# Extrinsic transconductance of an AlGaN/GaN HEMT with source and drain resistances

## Question

An AlGaN/GaN high-electron-mobility transistor is held at 450 K. The ungated regions on both sides of the gate, together with the ohmic contacts, form a constant source resistance $R_s$ and a constant drain resistance $R_d$. The gate current is zero.

(a) Derive the terminal transconductance at fixed terminal drain voltage from the static characteristic.

(b) Derive it again from the small-signal network.

(c) State what each route assumes.

(d) Evaluate it for the model transistor specified in part (d), and find the effect of the raised sheet resistance of the access regions.

**Conventions.** The drain current $I$ enters at the drain terminal and leaves at the source terminal. Terminal voltages $V_{GS}$ and $V_{DS}$ are measured from the source terminal. Internal voltages $u$ (gate to source) and $v$ (drain to source) are measured from the source end of the gated channel. Put $R_t=R_s+R_d$. Kirchhoff's voltage law gives

$$V_{GS}=u+IR_s,\qquad V_{DS}=v+IR_t .$$

The gated channel obeys $I=f(u,v)$, and its intrinsic parameters are

$$g_m=\left(\frac{\partial f}{\partial u}\right)_v,\qquad g_d=\left(\frac{\partial f}{\partial v}\right)_u ,$$

both taken at the internal bias $(u,v)$ that belongs to the applied terminal voltages. The quantity sought is

$$g_{\rm ext}=\left(\frac{\partial I}{\partial V_{GS}}\right)_{V_{DS}} .$$

**Result to be proved.**

$$\boxed{\,g_{\rm ext}=\frac{g_m}{1+g_mR_s+g_d(R_s+R_d)}\,}$$

## (a) First derivation: the inverse characteristic

The idea is to treat the current as the independent variable and to ask which gate voltage it requires.

**Step 1. Invert the channel law.** Let $f$ be continuously differentiable with $g_m\neq0$ at the bias point. By the implicit function theorem, $I=f(u,v)$ can be solved near that point for the internal gate voltage, $u=h(I,v)$, so that

$$f\big(h(I,v),v\big)=I .$$

**Step 2. Find the slopes of $h$.** Differentiate this identity with respect to $I$ at fixed $v$:

$$g_m\frac{\partial h}{\partial I}=1\quad\Rightarrow\quad \frac{\partial h}{\partial I}=\frac1{g_m}.$$

Differentiate it with respect to $v$ at fixed $I$:

$$g_m\frac{\partial h}{\partial v}+g_d=0\quad\Rightarrow\quad \frac{\partial h}{\partial v}=-\frac{g_d}{g_m}.$$

**Step 3. Write the terminal gate voltage as a function of current.** At fixed $V_{DS}$ the internal drain voltage is $v=V_{DS}-IR_t$. Hence

$$V_{GS}(I)=IR_s+h\big(I,\;V_{DS}-IR_t\big).$$

This is a function of the single variable $I$.

**Step 4. Differentiate.** Since $dv/dI=-R_t$, the chain rule gives

$$\frac{dV_{GS}}{dI}=R_s+\frac{\partial h}{\partial I}-R_t\frac{\partial h}{\partial v}
=R_s+\frac1{g_m}+\frac{g_d}{g_m}R_t
=\frac{1+g_mR_s+g_dR_t}{g_m}.$$

**Step 5. Take the reciprocal.** If the numerator is nonzero, the inverse function theorem gives a differentiable $I(V_{GS})$ near the bias point. Its slope is the reciprocal of the last expression, which is the boxed result.

**Reading of the terms.** Step 4 splits the gate voltage needed per unit of extra current into three parts:

- $1/g_m$ drives the channel itself.
- $R_s$ replaces the voltage lost between the source terminal and the channel.
- $(g_d/g_m)R_t$ compensates the fall of the internal drain voltage.

The source resistance therefore enters twice, through the gate loop and through the drain loop. The drain resistance enters through the drain loop, with weight $g_d$.

## (b) Second derivation: embedding a two-port

Here the transistor is a linear two-port for small increments, and the access resistances form a second network in series with it.

**Step 1. Describe the intrinsic device.** Let $\mathbf w=(w_G,w_D)^T$ be the increments of the internal gate and drain voltages, and $\mathbf i=(i_G,i_D)^T$ the increments of the currents entering the gate and drain. With zero gate current,

$$\mathbf i=Y\mathbf w,\qquad Y=\begin{pmatrix}0&0\\ g_m&g_d\end{pmatrix}.$$

**Step 2. Describe the access network.** The current increment through $R_s$ is $i_G+i_D$, and that through $R_d$ is $i_D$. The terminal voltage increments $\mathbf e=(e_G,e_D)^T$ are

$$e_G=w_G+R_s(i_G+i_D),\qquad e_D=w_D+R_s(i_G+i_D)+R_di_D ,$$

or, in matrix form,

$$\mathbf e=\mathbf w+Z\mathbf i,\qquad Z=\begin{pmatrix}R_s&R_s\\ R_s&R_t\end{pmatrix}.$$

**Step 3. Eliminate the internal voltages.** Substituting $\mathbf i=Y\mathbf w$ gives $\mathbf e=(1+ZY)\mathbf w$. If $1+ZY$ is invertible,

$$\mathbf i=Y_{\rm ext}\,\mathbf e,\qquad Y_{\rm ext}=Y(1+ZY)^{-1}.$$

**Step 4. Compute the determinant.** Multiplication gives

$$1+ZY=\begin{pmatrix}1+g_mR_s&g_dR_s\\ g_mR_t&1+g_dR_t\end{pmatrix}.$$

Its determinant is

$$D=(1+g_mR_s)(1+g_dR_t)-g_mg_dR_sR_t=1+g_mR_s+g_dR_t .$$

The products containing $g_mg_d$ cancel.

**Step 5. Multiply out.** The inverse is

$$(1+ZY)^{-1}=\frac1D\begin{pmatrix}1+g_dR_t&-g_dR_s\\ -g_mR_t&1+g_mR_s\end{pmatrix}.$$

The first row of $Y_{\rm ext}$ is zero. The entries of its second row are

$$\frac{g_m(1+g_dR_t)-g_dg_mR_t}{D}=\frac{g_m}{D},\qquad
\frac{-g_mg_dR_s+g_d(1+g_mR_s)}{D}=\frac{g_d}{D}.$$

**Step 6. Read off the answer.** Fixed terminal drain voltage means $e_D=0$. Then $i_D/e_G=g_m/D$, which is the boxed result.

**Consequence for extraction.** The same matrix gives the terminal output conductance $g_o=(\partial I/\partial V_{DS})_{V_{GS}}=g_d/D$. Therefore

$$1-g_{\rm ext}R_s-g_oR_t=1-\frac{D-1}{D}=\frac1D,$$

and the intrinsic transconductance follows from terminal quantities:

$$g_m=\frac{g_{\rm ext}}{1-g_{\rm ext}R_s-g_o(R_s+R_d)} .$$

## (c) What each route assumes

**Shared premises.** Both routes take the gate current as zero and the access network as two series resistances. Both need $D\neq0$. This holds for $g_m\ge0$, $g_d\ge0$ and non-negative resistances, because then $D\ge1$; it also follows that $g_{\rm ext}\le g_m$.

**The first route** assumes:

- a single-valued, continuously differentiable static law $I=f(u,v)$. Lattice temperature and trapped charge must be fixed, or be functions of $u$ and $v$ whose variation is already contained in $g_m$ and $g_d$;
- $g_m\neq0$, since the law is solved for the gate voltage;
- resistances that do not vary with current. In general $d(IR_s)/dI=R_s+I\,dR_s/dI$, and constancy removes the second term; the same holds for $R_d$.

**The second route** assumes:

- a linear relation between current and voltage increments, with real coefficients $g_m$ and $g_d$. Capacitive currents are set to zero;
- access elements that are linear for increments. The values entering $Z$ are differential resistances, which equal the static ones when the resistances are constant;
- no inversion of the channel law, so $g_m=0$ is allowed and gives $g_{\rm ext}=0$.

The second route relates increments and does not find the bias point. The internal voltages at which $g_m$ and $g_d$ are evaluated come from the static equations $u=V_{GS}-IR_s$ and $v=V_{DS}-IR_t$.

## (d) Evaluation at raised sheet resistance

**Model.** The gate width is 100 µm, the gate–source spacing 1 µm and the gate–drain spacing 3 µm. The access sheet resistance follows an assumed power law,

$$R_{\rm sh}(T)=R_0\,(T/T_0)^p ,$$

with assumed values $R_0$ = 400 Ω per square, $T_0$ = 300 K and $p$ = 2. At 450 K this gives 900 Ω per square. With an assumed contact resistance $R_c$ = 0.5 Ω mm at each end,

$$R_s=\frac{R_c+R_{\rm sh}L_{gs}}{W},\qquad R_d=\frac{R_c+R_{\rm sh}L_{gd}}{W}.$$

The gated channel follows an assumed saturation law, used for $u>V_T$ and $v\ge u-V_T$:

$$I=\frac{\beta}{2}(u-V_T)^2(1+\lambda v).$$

Its assumed parameters at 450 K are $\beta$ = 20 mA/V², $V_T$ = −3 V and $\lambda$ = 0.02 V⁻¹. Differentiation gives

$$g_m=\beta(u-V_T)(1+\lambda v),\qquad g_d=\frac{\beta\lambda}{2}(u-V_T)^2 .$$

**Internal bias.** The terminal voltages are $V_{GS}$ = −1 V and $V_{DS}$ = 10 V. The current solves

$$I=\frac{\beta}{2}(V_{GS}-V_T-IR_s)^2\,\big[1+\lambda(V_{DS}-IR_t)\big].$$

While $u>V_T$ and $v\ge0$, the right side falls as $I$ rises, so there is at most one solution in that range. The table gives it for two access sheet resistances. The reference column uses $R_0$ in the access regions and keeps the contacts and the gated channel at their 450 K parameters. The comparison thus isolates the access regions; it does not describe the whole transistor at 300 K.

| Quantity | Access regions at $R_0$ | Access regions at 450 K |
|---|---:|---:|
| $R_s$ (Ω) | 9 | 14 |
| $R_d$ (Ω) | 17 | 32 |
| $I$ (mA) | 33.9 | 29.5 |
| $u-V_T$ (V) | 1.69 | 1.59 |
| $v$ (V) | 9.12 | 8.64 |
| $g_m$ (mA/V) | 40.1 | 37.2 |
| $g_d$ (mA/V) | 0.574 | 0.503 |
| $D$ | 1.38 | 1.54 |
| $g_{\rm ext}$ (mA/V) | 29.1 | 24.1 |

Both solutions satisfy $v\ge u-V_T>0$, as the saturation law requires.

**Answer.** For the model transistor at 450 K,

$g_{\rm ext}$ = 24.1 mA/V, or 241 mA/V per millimetre of gate width.

**Effect of the sheet resistance.** Raising the access sheet resistance from $R_0$ to its 450 K value lowers $g_{\rm ext}$ by 17.3 %. Two factors multiply: $g_m$ changes by the factor 0.929, because the internal bias moves, and $1/D$ changes by the factor 0.891.

**Check against the terminal curve.** Solving the current equation at gate voltages 1 mV above and below the bias, with $V_{DS}$ fixed, and dividing the current difference by the voltage difference gives 24.1 mA/V. This agrees with the formula.

**Bias error to be marked wrong.** Evaluating $g_m$ and $g_d$ at $u=V_{GS}$ and $v=V_{DS}$ gives an intrinsic transconductance of 48 mA/V. Inserting these values in the boxed formula yields 28.1 mA/V, which is 16.5 % too high for this model. The formula corrects the slope for the access resistances; the shift of the bias point must be found separately from the static equations.

The plot below shows the intrinsic transconductance at the internal bias, the correct $g_{\rm ext}$ and the wrongly biased result against $V_{GS}$, with $V_{DS}$ = 10 V and the access regions at 450 K. Near threshold the three curves lie close together. As the gate voltage rises, $g_{\rm ext}$ falls further below $g_m$, and the error from using the terminal voltages as internal ones grows.

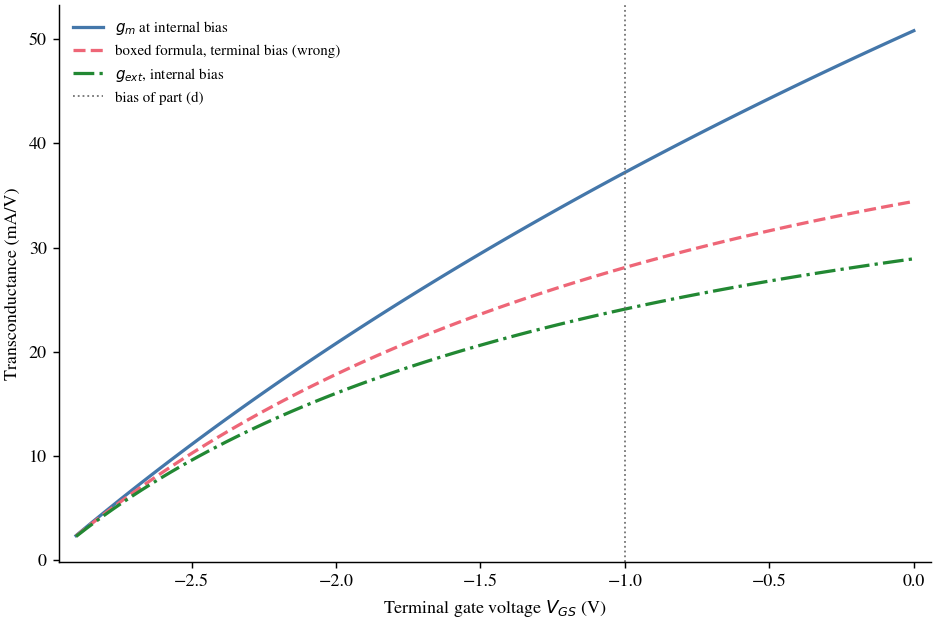

